# Notch-driving voltage under pulsed bias

**Problem.** A via hole is etched through silicon down to a dielectric floor. The bias is on for a time $t_1$ and off for a time $t_2$, and this cycle repeats. During the on-time the floor charges toward $U_s$ with time constant $a$. During the off-time it discharges toward zero with time constant $b$. Find the peak floor voltage in the periodic state, show that this state is reached from any initial voltage, and find the timing that keeps the peak at or below a prescribed limit. Evaluate the results for one set of parameters.

## 1. Premises and conventions

**P1. The floor is a capacitor.** It is described by a single voltage $U(t)$, measured from the silicon sidewall. Its charge per unit area is $\sigma=CU$, where $C>0$ is a constant capacitance per unit area. A current density $j$ counts as positive when it adds positive charge to the floor.

**P2. On-time.** The net current density is linear in the voltage and vanishes at the saturation voltage: $j=g_1(U_s-U)$. Both $g_1$ and $U_s$ are positive constants.

**P3. Off-time.** The net current density is $j=-g_2U$, with a positive constant $g_2$.

**P4. Switching.** The bias switches instantaneously, and $t_1$ and $t_2$ are positive and the same in each cycle. The period is $T=t_1+t_2$ and the duty ratio is $D=t_1/T$. The currents are finite, so the charge and the voltage are continuous at each switching instant.

**P5. Field in the hole.** The field is electrostatic, the hole has a fixed shape and contains no space charge, and the sidewall and the plane of the mouth are at zero potential.

Notching here means lateral etching at the foot of the sidewall by ions that the charged floor deflects. Let $f(\mathbf r)$ be the bounded solution of Laplace's equation that equals 1 on the floor and 0 on the rest of the boundary. Laplace's equation is linear, so by P5 the potential in the hole is $U(t)f(\mathbf r)$. With $\rho$ the distance from the axis of the hole, the lateral force on an ion of charge $e$ is

$$F_\rho=-e\,U(t)\,\frac{\partial f}{\partial\rho}.$$

At each interior point this force is proportional to $U$. We therefore call $U$ the notch-driving voltage, and its peak fixes the peak deflecting force.

## 2. Voltage during one cycle

Conservation of charge gives $d\sigma/dt=j$, which by P1 is $C\,dU/dt=j$. Insert P2 and P3 and identify the time constants as $a=C/g_1$ and $b=C/g_2$:

$$\frac{dU}{dt}=\frac{U_s-U}{a}\quad\text{(on)},\qquad \frac{dU}{dt}=-\frac{U}{b}\quad\text{(off)}.\tag{1}$$

Number the pulses $n=1,2,\dots$ and let $V_n$ be the voltage at the start of pulse $n$ and $P_n$ the voltage at its end.

**On-time.** Measure $t$ from the start of the pulse. Since $U_s$ is constant, the first equation of (1) gives

$$\frac{d}{dt}\left[(U-U_s)\,e^{t/a}\right]=e^{t/a}\left[\frac{dU}{dt}+\frac{U-U_s}{a}\right]=0.$$

The product $(U-U_s)e^{t/a}$ thus keeps its initial value $V_n-U_s$, and

$$U(t)=U_s+(V_n-U_s)\,e^{-t/a},\qquad 0\le t\le t_1.\tag{2}$$

**Off-time.** Measure $t'$ from the end of the pulse. The second equation of (1) shows in the same way that $Ue^{t'/b}$ is constant. By the continuity in P4 its value is $P_n$, so

$$U(t')=P_n\,e^{-t'/b},\qquad 0\le t'\le t_2.\tag{3}$$

Introduce the abbreviations

$$p=\frac{t_1}{a},\qquad q=\frac{t_2}{b},\qquad x=e^{-p},\qquad y=e^{-q}.$$

Here $x$ is the fraction of the gap to $U_s$ that remains after one pulse, and $y$ is the fraction of the voltage that survives one pause. Both lie strictly between 0 and 1. Evaluating (2) at $t=t_1$ and (3) at $t'=t_2$ gives

$$P_n=U_s(1-x)+xV_n,\qquad V_{n+1}=yP_n.\tag{4}$$

## 3. The periodic peak

Write the first relation of (4) for pulse $n+1$ and substitute the second. This links the ends of two successive pulses:

$$P_{n+1}=U_s(1-x)+xy\,P_n.\tag{5}$$

The first term is the voltage that one pulse builds on an uncharged floor. The second is the part carried over from the preceding pulse.

In a state of period $T$, successive pulses end at the same voltage, $P_{n+1}=P_n=U_p$. Equation (5) then becomes

$$U_p(1-xy)=U_s(1-x).$$

Because $xy<1$, this linear equation has one solution. Restoring the exponentials gives

$$\boxed{U_p=U_s\,\frac{1-\exp(-t_1/a)}{1-\exp(-t_1/a-t_2/b)}}\tag{6}$$

By (4), each pulse of the periodic state starts from

$$U_m=yU_p.\tag{7}$$

It remains to show that $U_p$ is the maximum of the waveform. Subtracting (6) from $U_s$ gives

$$U_s-U_p=U_s\,\frac{(1-xy)-(1-x)}{1-xy}=U_s\,\frac{x(1-y)}{1-xy}>0.$$

Hence $0<U_m<U_p<U_s$. With $V_n=U_m$, the coefficient of the exponential in (2) is negative, so the voltage rises throughout the pulse. With $P_n=U_p>0$, the voltage (3) falls throughout the pause. The maximum is therefore $U_p$, reached when the bias switches off, and the minimum is $U_m$, reached when it switches on.

Equation (6) also gives $U_p-U_s(1-x)=xy\,U_p>0$. The carried-over voltage is thus the fraction $xy$ of the peak, and

$$U_s(1-x)<U_p<U_s.\tag{8}$$

## 4. Approach to the periodic state

The value $U_p$ satisfies $U_p=U_s(1-x)+xy\,U_p$. Subtracting this from (5) removes the constant term:

$$P_{n+1}-U_p=xy\,(P_n-U_p).$$

Each cycle multiplies the deviation by $xy$, so by induction

$$P_n-U_p=(xy)^{n-1}(P_1-U_p).\tag{9}$$

Since $0<xy<1$, the deviation tends to zero for any $P_1$, and hence for any initial voltage $V_1$. By (4), $V_n$ tends to $U_m$, and by (2) and (3) the whole waveform tends to the periodic one.

For an initially uncharged floor, $V_1=0$ and $P_1=U_s(1-x)=U_p(1-xy)$. Then $P_1-U_p=-xy\,U_p$, and (9) becomes

$$P_n=U_p\left[1-(xy)^n\right].\tag{10}$$

These peaks increase toward $U_p$ from below, so $U_p$ bounds the voltage during the start-up as well. The relative shortfall of peak $n$ is $(xy)^n=e^{-n(p+q)}$. It is at most a chosen tolerance $\varepsilon$, with $0<\varepsilon<1$, when

$$n\ge\frac{\ln(1/\varepsilon)}{p+q}.\tag{11}$$

## 5. Swing and mean voltage

In the periodic state the voltage rises during each pulse, and falls during each pause, by

$$\Delta U=U_p-U_m=U_s\,\frac{(1-x)(1-y)}{1-xy}.\tag{12}$$

Integrate each equation of (1) over its own interval. The left sides give $+\Delta U$ and $-\Delta U$, so

$$\int_0^{t_1}U\,dt=U_st_1-a\,\Delta U,\qquad \int_0^{t_2}U\,dt'=b\,\Delta U.$$

Adding the two integrals and dividing by the period gives the mean voltage

$$\bar U=DU_s+\frac{b-a}{T}\,\Delta U.\tag{13}$$

For equal time constants the mean is $DU_s$. It exceeds $DU_s$ when the discharge is the slower process, $b>a$.

## 6. Dependence on the timing

**On-time and off-time separately.** Differentiate (6), using $dx/dp=-x$ and $dy/dq=-y$:

$$\frac{\partial U_p}{\partial p}=U_s\,\frac{x(1-y)}{(1-xy)^2}>0,\qquad \frac{\partial U_p}{\partial q}=-U_s\,\frac{xy(1-x)}{(1-xy)^2}<0.$$

A longer pulse raises the peak, and a longer pause lowers it. As $t_2\to0$, $y\to1$ and $U_p\to U_s$, which is the steady voltage under continuous bias. As $t_2\to\infty$, $y\to0$ and $U_p\to U_s(1-x)$. The two bounds in (8) are therefore the limits of no pause and of complete discharge.

**Period at fixed duty ratio.** Now $p=DT/a$ and $q=(1-D)T/b$ are both proportional to $T$. Taking the logarithmic derivative of (6) gives

$$T\,\frac{d\ln U_p}{dT}=H(p)-H(p+q),\qquad H(z)=\frac{z}{e^z-1}.$$

The reciprocal $1/H(z)=\sum_{k=0}^{\infty}z^k/(k+1)!$ has positive coefficients, so it increases for $z>0$ and $H$ decreases. Hence $H(p)>H(p+q)$, and the peak increases with the period.

The greatest lower bound at fixed duty ratio is therefore the limit $T\to0$. Since $(1-e^{-z})/z\to1$ as $z\to0$, the ratio in (6) tends to $p/(p+q)$, which does not depend on $T$. The limiting voltage is

$$U_f=U_s\,\frac{p}{p+q}=U_s\,\frac{Db}{Db+(1-D)a}.\tag{14}$$

## 7. Timing for a prescribed limit

Require $U_p\le U_c$, where $0<U_c<U_s$, and put $r=U_c/U_s$. Multiplying this condition by the positive quantity $(1-xy)/U_s$ and using (6) gives

$$1-x\le r(1-xy).\tag{15}$$

**Given the off-time.** Collecting the terms in $x$ turns (15) into $x(1-ry)\ge1-r$. Both $1-ry$ and $1-r$ are positive, so we may divide and take logarithms:

$$t_1\le t_{1,\max}=a\ln\frac{1-ry}{1-r}.\tag{16}$$

**Given the on-time.** Isolating $y$ turns (15) into $rxy\le x-1+r$. The left side is positive, so a solution requires $x>1-r$, that is, $U_s(1-x)<U_c$. If this fails, no finite pause meets the limit, in agreement with (8). If it holds, then

$$t_2\ge t_{2,\min}=b\ln\frac{rx}{x-1+r}.\tag{17}$$

This time is positive, because the numerator exceeds the denominator by $(1-r)(1-x)$.

Equations (1) to (17) hold under P1 to P4: one floor voltage, constant capacitance, linear currents with constant coefficients, and instantaneous periodic switching. Reading the voltage as a measure of the deflecting force uses P5 in addition.

## 8. Numerical illustration

Take a model floor with an assumed saturation voltage $U_s$ = 40 V and assumed time constants $a$ = 2 ms and $b$ = 3 ms. The results below belong to this model. The bias is on for $t_1$ = 1 ms and off for $t_2$ = 9 ms, so the period is 10 ms and the duty ratio is 0.10.

**Decay factors.** The exponents are $p$ = 0.500 and $q$ = 3. They give $x$ = 0.6065, $y$ = 0.04979 and $xy$ = 0.03020.

**Peak.** The numerator of the ratio in (6) is $1-x$ = 0.3935, and the denominator is $1-xy$ = 0.9698. Multiplying their quotient by $U_s$ gives $U_p$ = 16.23 V.

**Waveform.** By (7) the minimum is $U_m$ = 0.808 V, and by (12) the swing is $\Delta U$ = 15.42 V. The mean (13) is 5.54 V, which exceeds $DU_s$ = 4 V because $b>a$.

**Start-up.** Applying (4) repeatedly to an uncharged floor gives the following values.

| Pulse $n$ | Start $V_n$ (V) | End $P_n$ (V) |
|---|---|---|
| 1 | 0 | 15.739 |
| 2 | 0.784 | 16.214 |
| 3 | 0.807 | 16.228 |

For a tolerance $\varepsilon$ = 0.001, condition (11) reads $n\ge$ 1.97. The second peak is thus the first within that tolerance of $U_p$.

**Changing the timing.** By (8), lengthening the pause at this on-time can lower the peak by less than 0.490 V, toward 15.74 V. Shortening the period at this duty ratio lowers it further, toward $U_f$ = 5.71 V by (14).

**Voltage limit.** For an assumed limit $U_c$ = 20 V, equation (16) allows an on-time up to 1.34 ms at the given off-time. Equation (17) requires an off-time of at least 3.14 ms at the given on-time. The given timing meets both conditions.

The plot below shows the peak (6) against the off-time for three on-times, with $U_s$ = 40 V, $a$ = 2 ms and $b$ = 3 ms held fixed. Each curve falls from $U_s$ toward its single-pulse value $U_s(1-x)$, and the curve for the given on-time of 1 ms crosses the limit $U_c$ at $t_{2,\min}$ = 3.14 ms. A pulse of 0.5 ms meets the limit with a shorter pause, whereas for a pulse of 2 ms the peak levels off at 25.3 V, so no pause is long enough.

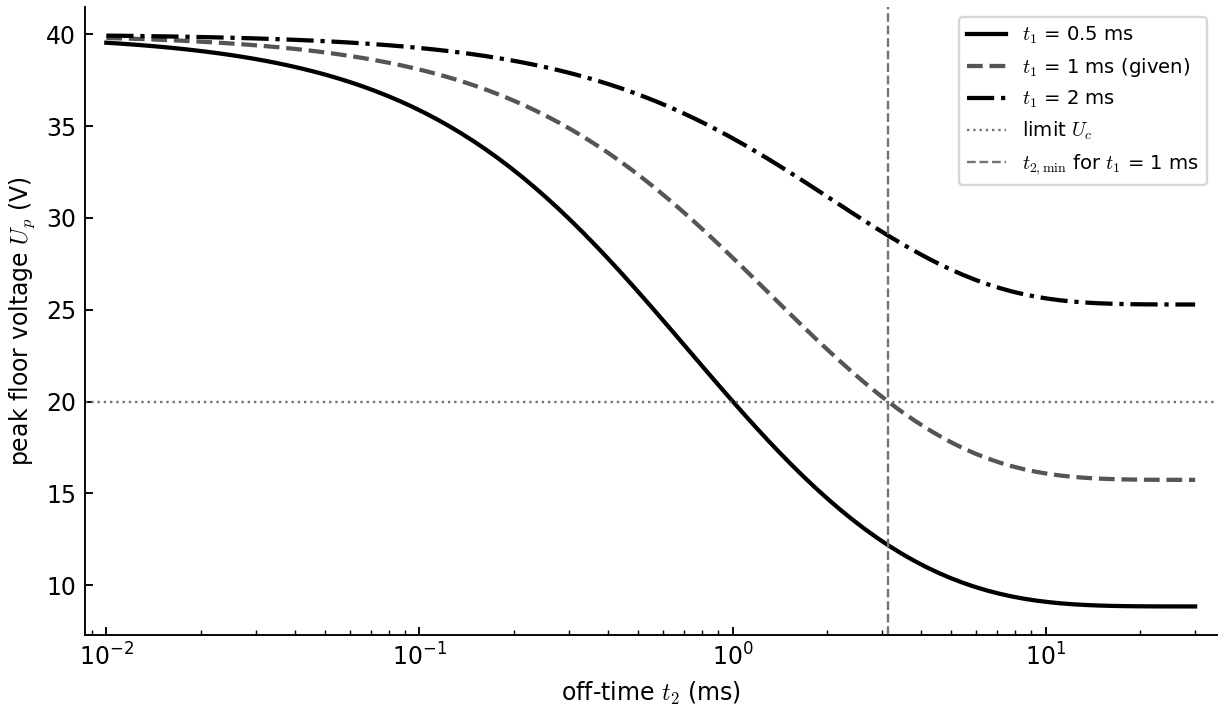

**Answer.** The periodic peak of the notch-driving voltage is **16.2 V**. The peak voltage, and by P5 the peak lateral force on an ion at a given point in the hole, is 40.6 % of its steady value under continuous bias.